R AND L WAVES, THEIR CUTOFFS AND FARADAY ROTATION

1. Result and conventions

A wave travels along a static field B₀ in a plasma of electron density N. The electrons have charge −e and mass m; the ions are immobile, so their mass and charge enter no formula below. Define

ω_pe² = Ne²/(ε₀m),  ω_ce = eB₀/m > 0.

The z axis points along B₀. The R wave has an electric field that turns about B₀ in the right-handed sense, and the L wave turns in the left-handed sense. With ω > 0 and refractive index n, two derivations will give

n_R² = 1 − ω_pe²/[ω(ω − ω_ce)],  n_L² = 1 − ω_pe²/[ω(ω + ω_ce)].  (1)

The indices vanish at the cutoffs

ω_R = [√(ω_ce² + 4ω_pe²) + ω_ce]/2,  ω_L = [√(ω_ce² + 4ω_pe²) − ω_ce]/2.  (2)

For ω ≫ ω_pe and ω ≫ ω_ce, a linearly polarised wave has its plane of polarisation turned through

θ = ∫ ω_pe² ω_ce/(2cω²) dz.  (3)

Positive θ is right-handed about B₀.

Each transverse vector is written as one complex number, E = E_x + iE_y, and likewise v for the electron velocity and b for the magnetic field of the wave. Fields vary as exp(iΩt − iKz), where Ω carries a sign: Ω = +ω is the R wave and Ω = −ω is the L wave. The index follows from n² = c²K²/Ω².

2. First derivation: normal modes at fixed wave number

The linearised equation of motion, m dv/dt = −e(E + v × B₀) in vector form, has the components

dv_x/dt = −(e/m)E_x − ω_ce v_y,  dv_y/dt = −(e/m)E_y + ω_ce v_x.

Adding i times the second to the first gives

dv/dt = −(e/m)E + iω_ce v.  (4)

Without E the velocity varies as exp(iω_ce t), so free electrons gyrate in the right-handed sense.

For fields that depend on z and t alone, the transverse curl of E becomes i∂E/∂z in complex form. The laws of Faraday and Ampère, with current density −Nev, are therefore

∂b/∂t = −i ∂E/∂z,  ∂E/∂t = ic² ∂b/∂z + (Ne/ε₀)v.  (5)

Insert the exponential and use the scaled amplitudes

V = √(Nm) v,  𝓔 = √ε₀ E,  𝓑 = b/√μ₀.

Equations (4) and (5) become

ΩV = ω_ce V + iω_pe 𝓔
Ω𝓔 = −iω_pe V − icK 𝓑
Ω𝓑 = icK 𝓔.  (6)

The matrix on the right is Hermitian for real K. Its three eigenvalues Ω are real, so no mode of this model grows in time. Its characteristic equation is

(Ω − ω_ce)(Ω² − c²K²) − ω_pe²Ω = 0,

which gives

c²K² = Ω² − ω_pe²Ω/(Ω − ω_ce).  (7)

Division by Ω² and the choices Ω = ±ω yield (1).

Cutoffs. At K = 0 the wave magnetic field decouples from the other two amplitudes. It contributes the static root Ω = 0. The remaining 2 × 2 block has the characteristic equation

Ω² − ω_ceΩ − ω_pe² = 0,

with one positive root, ω_R, and one negative root, −ω_L. These are the frequencies (2). Since ω_R − ω_L = ω_ce and ω_Rω_L = ω_pe², the indices factorise:

n_R² = (ω − ω_R)(ω + ω_L)/[ω(ω − ω_ce)]
n_L² = (ω − ω_L)(ω + ω_R)/[ω(ω + ω_ce)].  (8)

The L wave propagates for ω > ω_L. The R wave propagates for ω > ω_R and also for ω < ω_ce. In the lower band

n_R² = 1 + ω_pe²/[ω(ω_ce − ω)] > 1

whatever the value of ω_pe, so density sets no limit there.

Faraday rotation. Let N and B₀ vary slowly over a wavelength, so that each wave accumulates the phase ∫k dz with k = nω/c and is not reflected. At high frequency both indices tend to 1, and to leading order the two amplitudes remain equal. An initial field E₀ cos ωt along x then becomes

E = (E₀/2){exp[i(ωt − ∫k_R dz)] + exp[−i(ωt − ∫k_L dz)]}.

Half the sum of the two phases is the angle of the polarisation plane:

θ = ½∫(k_L − k_R) dz.  (9)

Expanding the square roots of (1) to first order in ω_pe² gives

n_L − n_R ≈ (ω_pe²/2ω)[1/(ω − ω_ce) − 1/(ω + ω_ce)] = ω_pe²ω_ce/[ω(ω² − ω_ce²)].

For ω ≫ ω_ce this tends to ω_pe²ω_ce/ω³. Multiplication by ω/(2c) and integration give (3).

3. Second derivation: electron memory and retarded wavelets

This route uses neither a differential wave equation nor normal modes. It adds the fields radiated by the electrons.

Response of one electron. During dt′ the field gives an electron the velocity increment −(e/m)E(t′)dt′. By time t the static field has turned this increment through the angle ω_ce(t − t′). Let the memory fade at a small rate ν > 0, which is set to zero at the end. For E ∝ exp(iΩt), summing the increments gives

v = −(e/m)E ∫₀^∞ exp[(iω_ce − iΩ − ν)τ] dτ = −(e/m)E/[ν + i(Ω − ω_ce)].  (10)

Field of a layer. A plane sheet with surface current density J_s(t) at z′ radiates the field −(μ₀c/2)J_s(t − |z − z′|/c) to both sides. A plasma layer of thickness dz′ has J_s = −Nev dz′. With (10), its field at its own position is igE dz′, where

g = ω_pe²/[2c(Ω − ω_ce − iν)].  (11)

Self-consistent field. Let uniform plasma fill z > 0, and let a vacuum wave A₀exp(−iκz) arrive from z < 0, with κ = Ω/c. The common factor exp(iΩt) is omitted. The field inside is the incident wave plus all wavelets:

E(z) = A₀exp(−iκz) + ig ∫₀^∞ E(z′) exp(−iκ|z − z′|) dz′.  (12)

Try E = A exp(−iKz) with Im K < 0, which makes the integral converge. Splitting it at z′ = z gives

∫₀^z … dz′ = A[exp(−iKz) − exp(−iκz)]/[i(κ − K)]
∫_z^∞ … dz′ = A exp(−iKz)/[i(κ + K)].

Equation (12) must hold at every z > 0, so the terms in exp(−iKz) and exp(−iκz) balance separately. The first balance is

1 = g[1/(κ − K) + 1/(κ + K)] = 2gκ/(κ² − K²),

or

K² = κ² − 2gκ.  (13)

The second balance is A₀ = gA/(κ − K). With (13) it gives A = 2A₀/(1 + K/κ): the wavelets cancel the incident wave inside the plasma and replace it by a wave of wave number K. For ν > 0, K² has a non-zero imaginary part, so one of its two square roots satisfies Im K < 0, as required. Letting ν → 0 in (13) gives

K² = Ω²/c² − ω_pe²Ω/[c²(Ω − ω_ce)],

and Ω = ±ω again yields (1).

Cutoffs. For K = 0 and Ω ≠ 0, (13) requires κ = 2g, hence Ω(Ω − ω_ce) = ω_pe². The positive solution is ω_R. The negative one is −ω_L, which confirms (2).

Faraday rotation. At high frequency, keep the forward wavelets and drop the backward ones. Crossing a layer dz then multiplies the field by 1 + ig dz, in addition to the vacuum phase. Successive layers multiply it by exp(iG), with G = ∫g dz. For ν → 0 the two circular parts acquire

G_R = ∫ ω_pe²/[2c(ω − ω_ce)] dz,  G_L = −∫ ω_pe²/[2c(ω + ω_ce)] dz.

With φ = ωt − ωz/c, a linearly polarised wave leaves as

(E₀/2)[exp(iφ + iG_R) + exp(−iφ + iG_L)] = E₀ exp[i(G_R + G_L)/2] cos[φ + (G_R − G_L)/2].

The cosine is real, so the field is linearly polarised at the angle

θ = (G_R + G_L)/2 = ∫ ω_pe²ω_ce/[2c(ω² − ω_ce²)] dz.  (14)

For ω ≫ ω_ce this is (3). A sheet radiates equally to both sides, so a wave travelling against B₀ acquires the same factors. A return pass through the same plasma therefore doubles the rotation about B₀.

4. What each route assumes

Both routes take cold, collisionless electrons, immobile ions, small wave amplitudes and propagation along B₀. Both start from Newton's law for the electrons and from classical electrodynamics.

The first route assumes an unbounded uniform plasma in which a mode has a single real K. Its rotation formula further assumes slow variation of N and B₀ over a wavelength, no reflection, and frequencies far above ω_pe and ω_ce.

The second route assumes a uniform half-space with a sharp boundary, the retarded field of a current sheet, and a fading memory whose rate tends to zero after the integrals are done. Its rotation formula replaces the slow-variation premise by the neglect of backward wavelets. Equation (14) keeps ω_ce/ω finite; ω ≫ ω_ce enters in the last step to (3).

5. An overdense plasma at 2.45 GHz

Take a wave frequency of 2.45 GHz and a launch field of 0.1 T. The assumed electron density is 5 × 10¹⁷ m⁻³. The corresponding frequencies are:

ω_ce/2π = 2.80 GHz
ω_pe/2π = 6.35 GHz
ω_L/2π = 5.10 GHz
ω_R/2π = 7.90 GHz

The plasma is overdense in the sense ω_pe > ω. Since ω < ω_ce, the R wave propagates, with n_R = 6.94 and a wavelength of 1.76 cm. If the field falls slowly along the path, n_R grows without bound in this model as B₀ approaches mω/e = 0.0875 T from above.

The L wave has n_L² = −2.13, and its amplitude falls by a factor e over 1.33 cm. A linearly polarised launched wave contains equal R and L parts. Deep inside the plasma its L part has decayed, so the field there is circular and has no plane of polarisation to rotate.

Only the lower R branch meets the wave frequency of 2.45 GHz, at K = 356 m⁻¹; the L branch and the upper R branch start above it, at the cutoffs ω_L and ω_R. The curves show the mode frequencies |Ω|/2π from (6) against real K, with the launch field of 0.1 T and the density of 5 × 10¹⁷ m⁻³ held fixed.

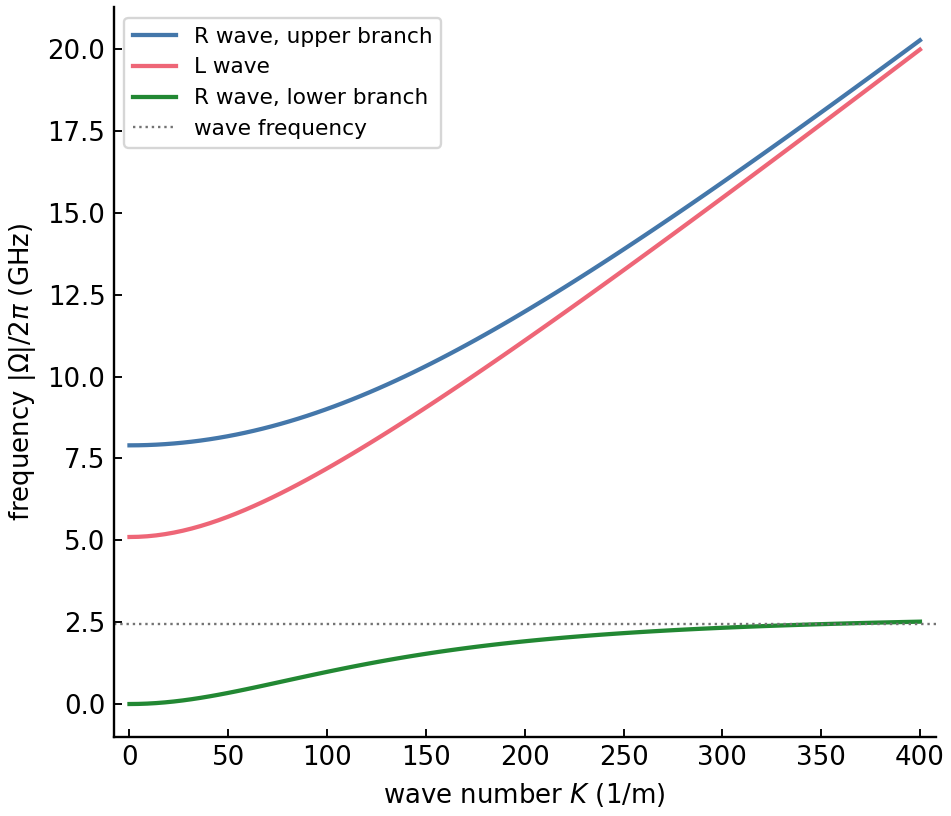

The condition ω_pe > ω does not by itself cut off the L wave. It is met above

N = ε₀mω²/e² = 7.45 × 10¹⁶ m⁻³,

whereas (8) cuts off the L wave above

N = ε₀mω(ω + ω_ce)/e² = 1.60 × 10¹⁷ m⁻³.

Between these densities both waves propagate in an overdense plasma.

Faraday rotation applies to a probe wave of much higher frequency. For an assumed probe at 100 GHz and an assumed uniform path of 0.2 m along B₀, (3) gives θ = 1.35°. Equation (9) with the full indices (1) gives 1.36°, which agrees within 1 percent. At fixed B₀ and ω, θ is proportional to ∫N dz, so a measured angle yields the line-integrated electron density.